# Tilted cylinders under ions that are not quite vertical

## The result and the assumption I am testing

I take a polystyrene film of thickness $h$ whose polylactide cylinders have been removed, leaving open channels. Each channel is tilted by $\theta$ from the film normal, and every horizontal section of it is a disc of radius $R$. The centre of the bottom hole is then displaced from the centre of the top hole by

$$d = h\tan\theta .$$

I put the origin at the centre of the top hole and point $x$ towards the bottom hole. The model has these premises: polystyrene stops every ion that touches it, it does not erode, no ion is reflected, and ions travel in straight lines. If all ions are also vertical, the substrate is reached where the top and bottom discs overlap. For $0\le d\le 2R$ that overlap has the area

$$A(d)=2R^2\arccos\frac{d}{2R}-\frac d2\sqrt{4R^2-d^2},$$

its centre lies at $x=d/2$, and it closes at $d=2R$.

The assumption I want to drop is "all ions are vertical". I keep the other premises.

## Where verticality enters

I describe an ion by its horizontal slope $\mathbf s$, the horizontal displacement per unit depth. It enters the top plane at $\mathbf p$ and at depth $z$ it is at $\mathbf p+z\mathbf s$. The channel centre at that depth is $z\tan\theta\,\hat{\mathbf x}$. Relative to the channel centre the ion therefore sits at

$$\mathbf p+z(\mathbf s-\tan\theta\,\hat{\mathbf x}),$$

which traces a straight segment as $z$ runs from 0 to $h$. A disc is convex, so the segment stays inside it if and only if both end points do. The entry points that lead through the film fill the overlap of two discs of radius $R$ whose centres are separated by

$$\boldsymbol\rho = d\,\hat{\mathbf x}-h\mathbf s .$$

The area of this overlap is $A(\rho)$, with $A=0$ for $\rho>2R$. Verticality enters here: setting $\mathbf s=0$ turns $\rho$ into $d$.

The mean entry point is $\boldsymbol\rho/2$. Adding the drift $h\mathbf s$ gives the mean landing point for that slope,

$$\frac{\boldsymbol\rho}{2}+h\mathbf s=\frac{d\,\hat{\mathbf x}+h\mathbf s}{2}.$$

## What replaces the clear area

With a spread of slopes the edge of the opening is blurred, so I need definitions that survive the blur. I use

- the effective area $A_\sigma$: ions landing per unit time, divided by the incident number flux per unit horizontal area;
- the effective centre $X$: the mean $x$ of the landing points.

Both reduce to the vertical results when the spread vanishes. I take the incident flux to be uniform over the top hole, with a flux-weighted slope distribution that is an isotropic Gaussian of zero mean and standard deviation $\sigma$ along each horizontal axis. The relevant length is the lateral drift across the film,

$$w=h\sigma .$$

Writing $\langle\cdot\rangle$ for the average over slopes,

$$A_\sigma=\langle A(\rho)\rangle,\qquad X=\frac d2+\frac{\langle A(\rho)\,h s_x\rangle}{2\langle A(\rho)\rangle}.$$

The second formula weights each slope by the number of ions it delivers.

## First correction to the area

I write $\boldsymbol\rho=d\,\hat{\mathbf x}+\boldsymbol\eta$ with $\boldsymbol\eta=-h\mathbf s$. Then $\langle\eta_i\rangle=0$ and $\langle\eta_i\eta_j\rangle=w^2\delta_{ij}$. For fixed $0<d<2R$ the function $A$ is smooth around $\boldsymbol\rho=d\,\hat{\mathbf x}$, and the Gaussian weight outside a fixed disc around that point is exponentially small as $w\to0$. I can therefore expand under the average. The odd terms cancel, leaving

$$A_\sigma=A(d)+\frac{w^2}{2}\left[A''(d)+\frac{A'(d)}{d}\right]+O(w^4).$$

The bracket is the two-dimensional Laplacian of a radial function. Differentiating the area formula gives

$$A'(d)=-\sqrt{4R^2-d^2},\qquad A''(d)=\frac{d}{\sqrt{4R^2-d^2}} .$$

The first correction is therefore

$$\boxed{\Delta A=-\,w^2\,\frac{2R^2-d^2}{d\,\sqrt{4R^2-d^2}}}$$

The two terms have opposite signs. Spread along the tilt direction contributes $w^2A''/2>0$, because $A$ is convex in $d$: ions leaning with the channel gain more area than ions leaning against it lose. Spread across the tilt direction contributes $w^2A'/(2d)<0$, because a sideways slope lengthens $\rho$ whichever way it points. The terms balance at $d=\sqrt2\,R$. Below that displacement the spread costs area; above it, the spread adds area.

## First correction to the centre

The same expansion gives $\langle A\,h s_x\rangle=-\langle A\,\eta_x\rangle=-w^2A'(d)+O(w^4)$. Hence $X=d/2+\Delta X$, with

$$\boxed{\Delta X=\frac{w^2\sqrt{4R^2-d^2}}{2A(d)}}$$

to order $w^2$. This is positive for every $0<d<2R$. Ions leaning with the channel get through in larger numbers, and they land further along $x$. The placement shift grows even where the area correction changes sign.

## Size in the polylactide/polystyrene film

I have no measured dimensions, so this is a model film with assumed values: $R$ = 10 nm, $h$ = 40 nm and $\sigma$ = 0.05. The lateral drift is then $w$ = 2 nm. I also assume three tilts: 10°, 16° and 22°.

To check the expansion I evaluate the averages without expanding them. The vector $\boldsymbol\rho$ has a Gaussian distribution centred on $d\,\hat{\mathbf x}$. Integrating over its polar angle produces modified Bessel functions $I_0$ and $I_1$. With

$$P_n(\rho)=\frac{\rho}{w^2}\,e^{-(\rho^2+d^2)/2w^2}\,I_n\!\left(\frac{\rho d}{w^2}\right),$$

the averages become

$$A_\sigma=\int_0^{2R}A(\rho)P_0(\rho)\,d\rho,\qquad
X=d-\frac{1}{2A_\sigma}\int_0^{2R}\rho\,A(\rho)P_1(\rho)\,d\rho .$$

Areas, in nm²:

| Tilt | $d$ (nm) | $A$ | $\Delta A$ | $A+\Delta A$ | $A_\sigma$ from the integral |
|---|---|---|---|---|---|
| 10° | 7.05 | 176 | −4.55 | 172 | 171 |
| 16° | 11.5 | 98.0 | −1.46 | 96.6 | 96.6 |
| 22° | 16.2 | 30.8 | 1.29 | 32.1 | 32.4 |

Centres, in nm:

| Tilt | $d/2$ | $\Delta X$ | $d/2+\Delta X$ | $X$ from the integral |
|---|---|---|---|---|
| 10° | 3.53 | 0.213 | 3.74 | 3.73 |
| 16° | 5.73 | 0.334 | 6.07 | 6.06 |
| 22° | 8.08 | 0.765 | 8.85 | 8.75 |

At 10° the area changes by −2.59 percent and the placement shift by 6.03 percent. The relative effect on placement is the larger one. For both quantities at this tilt, the expansion and the integral differ by less than a tenth of the correction itself.

The sign change in $\Delta A$ falls at a tilt of 19.5°, between the second and third rows. Vertical ions would find the channel closed from 26.6° on.

The tilt $\theta$ is varied in the plot of the area change caused by the spread, with $R$ = 10 nm, $h$ = 40 nm and $\sigma$ = 0.05 held fixed. The first correction stays close to the full integral around the change from loss to gain. At both ends of the plotted range it exaggerates the change.

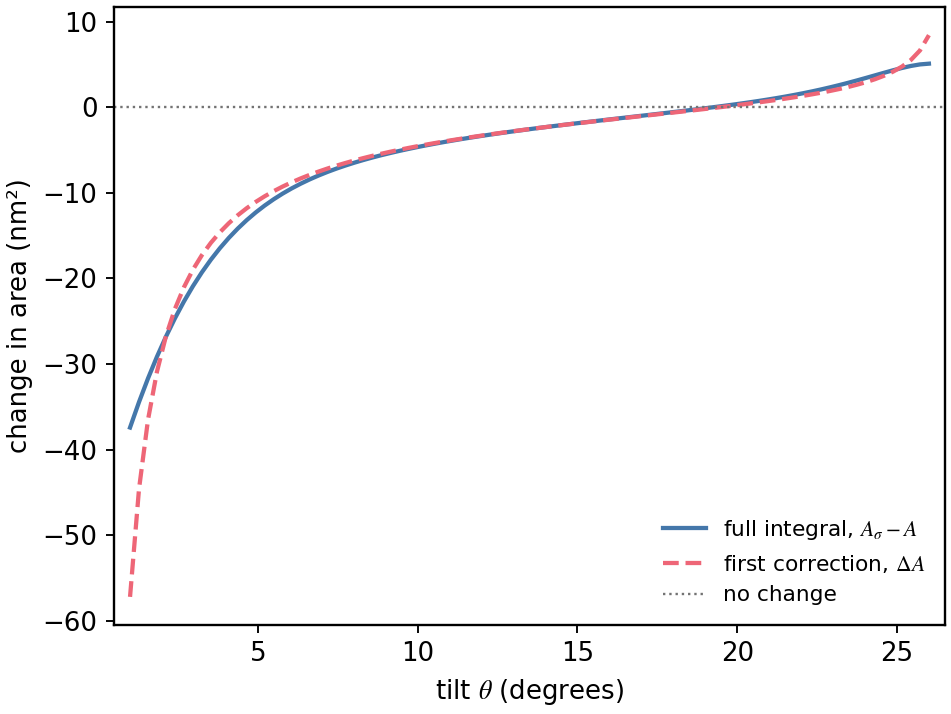

## Can I hide the spread in an effective tilt?

Suppose I know $A_\sigma$ and invert the vertical formula for $d$. To order $w^2$ I would infer $d+\delta d$, where $A'(d)\,\delta d=\Delta A$:

$$\delta d=w^2\,\frac{2R^2-d^2}{d\,(4R^2-d^2)} .$$

At 10° this is 0.243 nm, so the inferred centre moves by $\delta d/2$ = 0.122 nm. The derived movement is $\Delta X$ = 0.213 nm, which is larger. For $d>\sqrt2\,R$ the mismatch is one of sign: $\delta d$ is negative while $\Delta X$ is positive. An effective tilt fitted to the area therefore does not in general give the right placement, and I keep $\sigma$ as a separate parameter.

## The two ends of the tilt range

The expansion used $w\ll d$ and $w\ll 2R-d$. Each end needs its own leading term.

**Upright cylinder, $d=0$.** Here $A(\rho)=\pi R^2-2R\rho+O(\rho^3)$ has a conical tip, so the first correction is linear in $w$. With $\langle\rho\rangle=w\sqrt{\pi/2}$,

$$A_\sigma\simeq\pi R^2-\sqrt{2\pi}\,R\,w .$$

The loss is 50.1 nm² in the model film, larger than the loss at 10°. The centre stays at $X=0$ by symmetry.

**Closing point, $d=2R$.** Just inside closure, with $\varepsilon=2R-\rho$, integrating $A'\simeq-2\sqrt{R\varepsilon}$ gives $A\simeq\tfrac43\sqrt R\,\varepsilon^{3/2}$. To leading order in $w/R$ I can set $\varepsilon=-\eta_x$, since the sideways component changes $\rho$ at order $w^2/R$. Averaging over the half of the Gaussian with $\varepsilon>0$ gives

$$A_\sigma(2R)\simeq\frac{4\,\Gamma(5/4)}{3\cdot2^{1/4}\sqrt\pi}\,\sqrt R\,w^{3/2}.$$

This leading term is 5.13 nm², and the full integral gives 4.65 nm². The vertical formula gives zero there. Dropping verticality thus replaces the sharp closing condition by a tail: some ions still reach the substrate at $d=2R$.